\paragraph{On the premises.}
One spinless, nonrelativistic electron moves under $H=T+V$, with $T=-\frac12\nabla^2$ and a real local potential $V$. Lengths are in bohr (0.529~\AA) and energies in hartree (27.2~eV) unless another unit is named. The core is a finite set of orthonormal eigenfunctions $|c\rangle$ of $H$ with energies $E_c$; write $P=\sum_c|c\rangle\langle c|$ and $Q=1-P$. A valence state $\psi$ is a normalised eigenfunction of $H$ with $P\psi=0$ and energy $E_v$. Given one square-integrable function $F_c$ for each core function, the pseudo-Hamiltonian $H_F$ and the pseudopotential $W$ are defined by
\begin{equation}
H_F=H+\sum_c|c\rangle\langle F_c|=T+W .
\end{equation}
Numbers refer to a model of the Na$^+$ ion,
\begin{equation}\label{eq:V}
V(r)=-\frac{1+(Z-1)e^{-r/d}}{r},
\end{equation}
with $Z=11$ and an assumed screening length $d=0.5$. The core consists of the three shells $1s$, $2s$, $2p$, five orbitals in all, and the valence states followed are $3s$ and $3p$. Orbitals are real, with radial factors positive near the origin. The numerical results are properties of this model.

\paragraph{On the word ``arbitrary''.}
Whatever the $F_c$ are, the range of the added operator lies in the core space. Hence $QH_F=HQ$, and $H_F$ maps the core space into itself:
\begin{equation}
H_F|c\rangle=\sum_{c'}|c'\rangle M_{c'c},\qquad M_{c'c}=E_c\delta_{c'c}+\langle F_{c'}|c\rangle .
\end{equation}
With respect to the ranges of $P$ and $Q$ the operator is triangular,
\begin{equation}
H_F=\begin{pmatrix}M&B\\0&H_v\end{pmatrix},\qquad B=\sum_c|c\rangle\langle F_c|Q ,
\end{equation}
where $H_v$ is $H$ restricted to the range of $Q$. Each eigenvalue of $M$ is an eigenvalue of $H_F$. For any other number $z$, back substitution shows that invertibility of $z-H_F$ is equivalent to that of $z-H_v$. The spectrum of $H_F$ is therefore that of $H_v$ together with the eigenvalues of $M$. This is the Austin--Heine--Sham theorem, and it holds at any size of the $F_c$. Functions $F_c$ taken from the core space can produce any matrix $M$, so the theorem leaves open whether the new core levels lie above the valence levels, and even whether they are real.

\paragraph{On the eigenfunctions.}
Put $\phi=\psi+\sum_c a_c|c\rangle$ into $H_F\phi=E_v\phi$. The valence component is satisfied identically, and the core component reads
\begin{equation}\label{eq:a}
(E_v-M)\,a=f,\qquad f_c=\langle F_c|\psi\rangle .
\end{equation}
If $E_v$ is not an eigenvalue of $M$, the admixture $a$ is unique. The normalisation used throughout is $\langle\psi|\phi\rangle=1$, so that $\|\phi\|^2=1+|a|^2$. The energy $E_v$ does not depend on the $F_c$; their small and large regimes show in $M$ and $a$.

\paragraph{On dimensions.}
Each $F_c$ is an energy times a normalised function. Thus $M$ and $f$ are energies, and $a$, a coupling divided by a detuning, is a pure number. In atomic units the potential \eqref{eq:V} contains two pure numbers, $Z$ and $d$. Every choice below gives $F_c$ the angular dependence of $c$. Then $M$ splits into a $2\times2$ block for $1s,2s$ and three equal $1\times1$ blocks for $2p$, while $H_F=H$ for angular momenta $l\ge2$. Within one channel let $\mathcal E=\mathrm{diag}(E_c)$, $D=E_v-\mathcal E$ and
\begin{equation}
K_{c'c}=\langle c'|T|c\rangle,\quad U_{c'c}=-\langle c'|V|c\rangle,\quad t_c=\langle c|T|\psi\rangle=-\langle c|V|\psi\rangle .
\end{equation}
The two forms of $t_c$ agree because $\langle c|H|\psi\rangle=0$. Taking core matrix elements of $H$ gives $K=\mathcal E+U$, or
\begin{equation}\label{eq:UD}
U-D=K-E_v .
\end{equation}
With $T>0$, $V<0$ and $E_c<E_v<0$, the matrices $K$, $U$, $D$ and $U-D$ are positive definite. In the $p$ channel they are numbers, as are $t$ and $a$.

Scaling fixes the diagonal elements. Multiply $V$ by a factor $s$. The substitution $r\to r/s$ shows that each level obeys $E(s,d)=s^2E(1,sd)$. The Hellmann--Feynman theorem at $s=1$ then gives
\begin{equation}\label{eq:scale}
U_{cc}=-(2+d\,\partial_d)E_c,\qquad K_{cc}=-(1+d\,\partial_d)E_c .
\end{equation}

\paragraph{On the sizes in the model.}
In each channel $H$ is diagonalised in the 14 radial functions $r^le^{-\zeta_jr}$, with assumed exponents $\zeta_j=0.25\times 1.5^j$, $j=0,\dots,13$. The valence levels are $E_{3s}=-0.223$ and $E_{3p}=-0.126$. The core quantities follow, with $t_c$ taken to the valence state of the same channel; the off-diagonal element is $K_{1s,2s}=U_{1s,2s}=19.4$.
\begin{center}
\begin{tabular}{lrrrr}
$c$ & $E_c$ & $K_{cc}$ & $U_{cc}$ & $t_c$\\ \hline
$1s$ & $-43.0$ & $58.3$ & $101$ & $3.61$\\
$2s$ & $-3.15$ & $9.07$ & $12.2$ & $1.90$\\
$2p$ & $-2.30$ & $9.08$ & $11.4$ & $0.973$
\end{tabular}
\end{center}

\paragraph{On the choice $W=(1-P)V$.}
The Austin choice $F_c=-V|c\rangle$ is square integrable, since $1/r^2$ is integrable at the origin in three dimensions. It gives $W=V-PV$, $M=\mathcal E+U=K$ and $f=t$. The core levels become the eigenvalues of the core kinetic energy: $2.31$ and $65.0$ in the $s$ channel, $9.08$ in the $p$ channel. Being positive, they lie above every bound valence level, and \eqref{eq:a} has the unique solution
\begin{equation}\label{eq:A}
a^{\rm A}=-(K-E_v)^{-1}t .
\end{equation}
For $3s$ the coefficients are $a^{\rm A}_{1s}=0.0211$ and $a^{\rm A}_{2s}=-0.249$; for $3p$, $a^{\rm A}=-0.106$.

This solution has a variational meaning. For real $a$,
\begin{equation}
J(a)=\langle\phi|T-E_v|\phi\rangle=J(0)+2\,t\cdot a+a\cdot(K-E_v)a ,
\end{equation}
and \eqref{eq:A} is the minimum, with $J=J(0)+t\cdot a^{\rm A}\le J(0)$. Since $-E_v>0$ and $\|\phi\|\ge1$, the kinetic energy of the normalised $\phi$ cannot exceed that of $\psi$. It falls from $0.509$ to $0.0911$ for $3s$ and from $0.232$ to $0.126$ for $3p$.

\paragraph{On the Phillips--Kleinman choice as a limit.}
For real $E$, the functions $F_c=(E-E_c)|c\rangle$ give the Hermitian operator
\begin{equation}
W=V+\sum_c(E-E_c)|c\rangle\langle c| ,
\end{equation}
with $M=E$ times the unit matrix and $f=0$. All five core levels move to $E$. If $E\ne E_v$, equation \eqref{eq:a} forces $a=0$, and $\phi$ is $\psi$ with all its nodes. If $E=E_v$, every $a$ is a solution. To resolve this jump, take
\begin{equation}
F_c=(E-E_c)|c\rangle+\eta\,(T-E_v)|c\rangle ,
\end{equation}
which for $E=E_v$, $\eta=1$ is $(T-E_c)|c\rangle=-V|c\rangle$, the Austin choice. Now $M=E+\eta(K-E_v)$ and $f=\eta t$. With $\Delta=E_v-E$, the $p$ channel gives
\begin{equation}
a=\frac{a^{\rm A}}{1-x},\qquad x=\frac{\Delta}{\eta\,(K-E_v)} .
\end{equation}
For $|x|\ll1$ this is $a^{\rm A}(1+x+\dots)$, and for $|x|\gg1$ it is $-a^{\rm A}x^{-1}(1+x^{-1}+\dots)$. The limits do not commute: sending $\Delta\to0$ first gives the Austin function, however small $\eta$ is, whereas sending $\eta\to0$ first gives $\psi$. The crossover lies at $|\Delta|=9.21\,|\eta|$. 

\paragraph{On weak and strong repulsion.}
The family $F_c=-\lambda V|c\rangle$, $\lambda\ge0$, joins $H$ at $\lambda=0$ to the Austin operator at $\lambda=1$. It has $M=\mathcal E+\lambda U$ and $f=\lambda t$, so that
\begin{equation}
a(\lambda)=\lambda\,(D-\lambda U)^{-1}t .
\end{equation}
A core level crosses $E_v$ at each root $\lambda_j$ of $\det(D-\lambda U)=0$. If $y$ is the corresponding null vector, $\lambda_j=(y\cdot Dy)/(y\cdot Uy)$, and \eqref{eq:UD} places every root between 0 and 1. Geometric series give the two regimes,
\begin{equation}
\begin{aligned}
a&=\lambda D^{-1}t+\lambda^2D^{-1}UD^{-1}t+\dots, &&\lambda<\lambda_{\min},\\
a&=-U^{-1}t-\lambda^{-1}U^{-1}DU^{-1}t-\dots, &&\lambda>\lambda_{\max}.
\end{aligned}
\end{equation}
At large $\lambda$ the core levels grow linearly, but the admixture saturates. Its limit obeys $t+Ua=0$, that is, $\langle c|V|\phi\rangle=0$ for every $c$. The matrix $M-E_v=\lambda U-D$ is positive definite for $\lambda>\lambda_{\max}$ and has a negative eigenvalue for $\lambda<\lambda_{\max}$. The largest root is thus the strength above which $3s$ or $3p$ is the lowest level of its channel.

The $s$ roots are $0.191$ and $0.762$. The single $p$ root is $\lambda_*=D/U=0.191$, and there
\begin{equation}
a(\lambda)=\frac tU\,\frac{\lambda}{\lambda_*-\lambda},\qquad a(\infty)=(1-\lambda_*)\,a^{\rm A}=-0.0855 .
\end{equation}
The Austin choice lies on the strong side of all crossings. In the $p$ channel, $\lambda_*$ is also the fraction by which the saturated admixture falls short of the Austin value.

The plot below shows $|a(\lambda)|$ for the $3p$ state on logarithmic axes, at $Z=11$ and $d=0.5$. The admixture follows $\lambda t/D$ at weak repulsion, diverges at $\lambda_*=0.191$, where $a$ turns from positive to negative, and then falls in size towards $t/U=0.0855$. The Austin choice, $\lambda=1$, with $|a|=0.106$, already lies near this plateau.

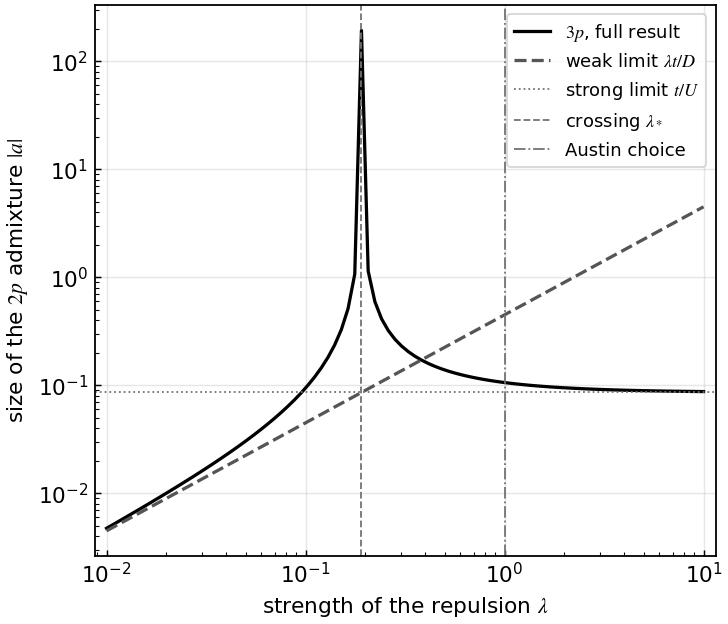

\paragraph{On the crossing itself.}
For one $2p$ orbital and its $3p$ partner, the plane spanned by $c$ and $\psi$ is invariant under $H_F$. At $\lambda=\lambda_*$ one has $M=E_v$ and $f=\lambda_*t\ne0$, so \eqref{eq:a} has no solution and the restriction of $H_F$ to this plane is a Jordan block. The number $E_v$ is still an eigenvalue, as the theorem requires, but its one eigenvector in the plane is $c$. On approaching the crossing, $\|\phi\|$ diverges as $|\lambda-\lambda_*|^{-1}$, and the valence weight $1/\|\phi\|^2$ vanishes quadratically.

\paragraph{On the premise that the core functions are eigenfunctions.}
Add $g(|c\rangle\langle\psi|+|\psi\rangle\langle c|)$, with real $g$, to both $H$ and $H_F$, keeping $c$ and $F_c$ as they were. The function $c$ is then no eigenfunction of the new Hamiltonian. In the same invariant plane the pseudo-Hamiltonian and its eigenvalues are
\begin{equation}
\begin{pmatrix}M&f+g\\g&E_v\end{pmatrix},\qquad E_\pm=\frac{M+E_v}{2}\pm\sqrt{\frac{(M-E_v)^2}{4}+g(f+g)} .
\end{equation}
For $4|g(f+g)|\ll(M-E_v)^2$ the valence level moves by
\begin{equation}
\delta E_v=a\,g+\frac{(1-a^2)\,g^2}{E_v-M}+O(g^3).
\end{equation}
The case $\lambda=0$ gives the shift for $H$ itself, $g^2/D$ in leading order. The pseudo-Hamiltonian therefore makes an error of first order, $ag$, which exceeds that second-order shift for $|g|<|a|D$; with the Austin choice this bound is $0.229$. An assumed coupling $g=-0.001$ gives $a^{\rm A}g=2.87$~meV, against $g^2/D=0.0125$~meV.

At the crossing the linear law gives way to a square root, $E_\pm=E_v\pm\sqrt{g(f+g)}$, and the eigenvalues are complex for $-f<g<0$. Because $M-E_v=U(\lambda-\lambda_*)$, the square-root regime occupies, to leading order in $g$, the window
\begin{equation}
|\lambda-\lambda_*|<\frac{2\sqrt{|g|\lambda_*t}}{U}.
\end{equation}
For the assumed $g$ its half-width is $0.00239$, and at $\lambda_*$ the imaginary parts are $\pm 0.370$~eV.

\paragraph{On a long screening length.}
The potential \eqref{eq:V} tends to $-q/r$ at both ends of the range of $d$, with $q=Z$ for $d\to\infty$ and $q=1$ for $d\to0$. In the $p$ channel the hydrogenic functions give $K=q^2/8$, $U=q^2/4$, $D=5q^2/72$, $K-E_v=13q^2/72$ and $t=0.06144\,q^2$. The charge cancels from ratios, so both ends share the values $\lambda_*=5/18$ and $a^{\rm A}=a^{\rm C}=-0.340$.

For $r\ll d$,
\begin{equation}\label{eq:exp}
V=-\frac Zr+V_0+V_1r+\dots,\qquad V_0=\frac{Z-1}{d},\quad V_1=-\frac{Z-1}{2d^2}.
\end{equation}
First-order perturbation theory with $\langle r\rangle=[3n^2-l(l+1)]/(2Z)$ gives, at fixed $n$, $l$ and $Z$,
\begin{equation}\label{eq:long}
E_{nl}=-\frac{Z^2}{2n^2}+\frac{Z-1}{d}-\frac{(Z-1)[3n^2-l(l+1)]}{4Zd^2}+O(d^{-3}).
\end{equation}
The constant $V_0$ leaves the orbitals, $K$, $t$ and $D$ unchanged, but lowers $U$ and $K-E_v$ by $V_0$. With $\sigma=V_0/Z^2$,
\begin{equation}
\lambda_*=\frac5{18}\,(1+4\sigma)+O(d^{-2}),\qquad a^{\rm A}=a^{\rm C}\Bigl(1+\frac{72}{13}\,\sigma\Bigr)+O(d^{-2}).
\end{equation}
The Austin function thus depends on the zero of the potential, although $\psi$ does not; here that zero is fixed by $V(\infty)=0$. The second term of \eqref{eq:long} reaches the size of the first at $d_n=2n^2(Z-1)/Z^2$, which is $0.165$, $0.661$ and $1.49$ for $n=1,2,3$. At $d=0.5$ the $1s$ shell is on the long side of its crossover, and the three terms give $-43.2$ against the tabulated $-43.0$. The shells $n=2,3$ are on the short side of theirs.

\paragraph{On a short screening length.}
For small $d$ the perturbation of $-1/r$ is $-(Z-1)e^{-r/d}/r$. Its depth $(Z-1)/d$, compared with the kinetic energy $1/d^2$ of confinement to its range, gives the expansion parameter $(Z-1)d$. Near the origin the hydrogen radial functions obey $R_{ns}^2\simeq4/n^3$ and $R_{np}^2\simeq4(n^2-1)r^2/(9n^5)$. Integrating these against the perturbation gives
\begin{equation}
\delta E_{ns}\simeq-\frac{4(Z-1)d^2}{n^3},\qquad \delta E_{np}\simeq-\frac{8(n^2-1)(Z-1)d^4}{3n^5},
\end{equation}
to leading order as $d\to0$. Put $w=(Z-1)d^4$. Then $E_{2p}\simeq-\frac18-\frac14w$, equation \eqref{eq:scale} gives $U\simeq\frac14+\frac32w$, and the difference of the $3p$ and $2p$ levels is $D\simeq\frac5{72}+0.162\,w$. Hence
\begin{equation}
\lambda_*\simeq\frac5{18}\,(1-3.66\,w).
\end{equation}
The crossing strength approaches $5/18$ from below at short screening lengths and from above at long ones. The parameter $(Z-1)d$ reaches one at $d=1/(Z-1)=0.10$. At the chosen $d$, which exceeds this value, the computed $2s$, $2p$, $3s$ and $3p$ levels lie between their two Coulomb limits, $-Z^2/(2n^2)$ and $-1/(2n^2)$.

\paragraph{On the word ``smooth''.}
Insert a power series into the radial equation with the potential \eqref{eq:exp}. An $s$ eigenfunction of energy $E$ is proportional to $1-Zr+b_2r^2+b_3r^3+\dots$, with
\begin{equation}
b_2=\frac{Z^2+V_0-E}{3},\qquad b_3=-\frac{Z^3}{18}-\frac{2Z(V_0-E)}{9}+\frac{V_1}{6}.
\end{equation}
The linear coefficient is the same for $1s$, $2s$ and $3s$, so $\phi$ keeps the nuclear cusp for every admixture with $\phi(0)\ne0$. Since $b_2$ and $b_3$ are linear in $E$, they hold for $\phi$ with $E$ replaced by
\begin{equation}
\bar E=\frac{E_v\psi(0)+\sum_ca_cE_c\,c(0)}{\phi(0)} .
\end{equation}
Define $\hat\phi(k)=\int e^{-i\mathbf k\cdot\mathbf r}\phi\,d^3r$. Even powers of $r$ are smooth and do not contribute to the expansion at large $k$, while $r$ and $r^3$ contribute $-8\pi/k^4$ and $96\pi/k^6$. Therefore
\begin{equation}
\hat\phi(k)=\frac{8\pi Z\phi(0)}{k^4}\Bigl[1-\frac{\Lambda}{k^2}+O(k^{-4})\Bigr],\quad \Lambda=\frac{2Z^2}{3}+\frac83(V_0-\bar E)-\frac{2V_1}{Z}.
\end{equation}
The kinetic energy of the normalised function carried by plane waves beyond a cutoff $k_m$ is, as $k_m\to\infty$,
\begin{equation}
\frac{1}{\|\phi\|^2}\int_{k>k_m}\frac{d^3k}{(2\pi)^3}\,\frac{k^2}{2}\,|\hat\phi|^2\simeq\frac{16Z^2\phi(0)^2}{3\|\phi\|^2k_m^3}.
\end{equation}
The admixture leaves the power of $k_m$ unchanged and multiplies the prefactor by $\rho^2$, where $\rho=\phi(0)/(\|\phi\|\psi(0))$. The values at the origin follow from $2\pi\psi(0)^2=\langle\psi|V'(r)|\psi\rangle$ and its counterparts for $1s$ and $2s$, obtained by multiplying the radial equation by $\partial_r(r\psi)$ and integrating.

For the Austin $3s$ function $\rho=0.081$. The correction to the $k^{-4}$ law equals the leading term at $k=|\Lambda|^{1/2}$, which is $12$ for $\psi$ and $24$ for $\phi$, in inverse bohr. In the limit of a small omitted kinetic energy, equal for the two functions, replacing $\psi$ by $\phi$ multiplies the required cutoff by $|\rho|^{2/3}=0.19$, and the number of plane waves in a fixed volume, proportional to $k_m^3$, by $\rho^2=0.0066$.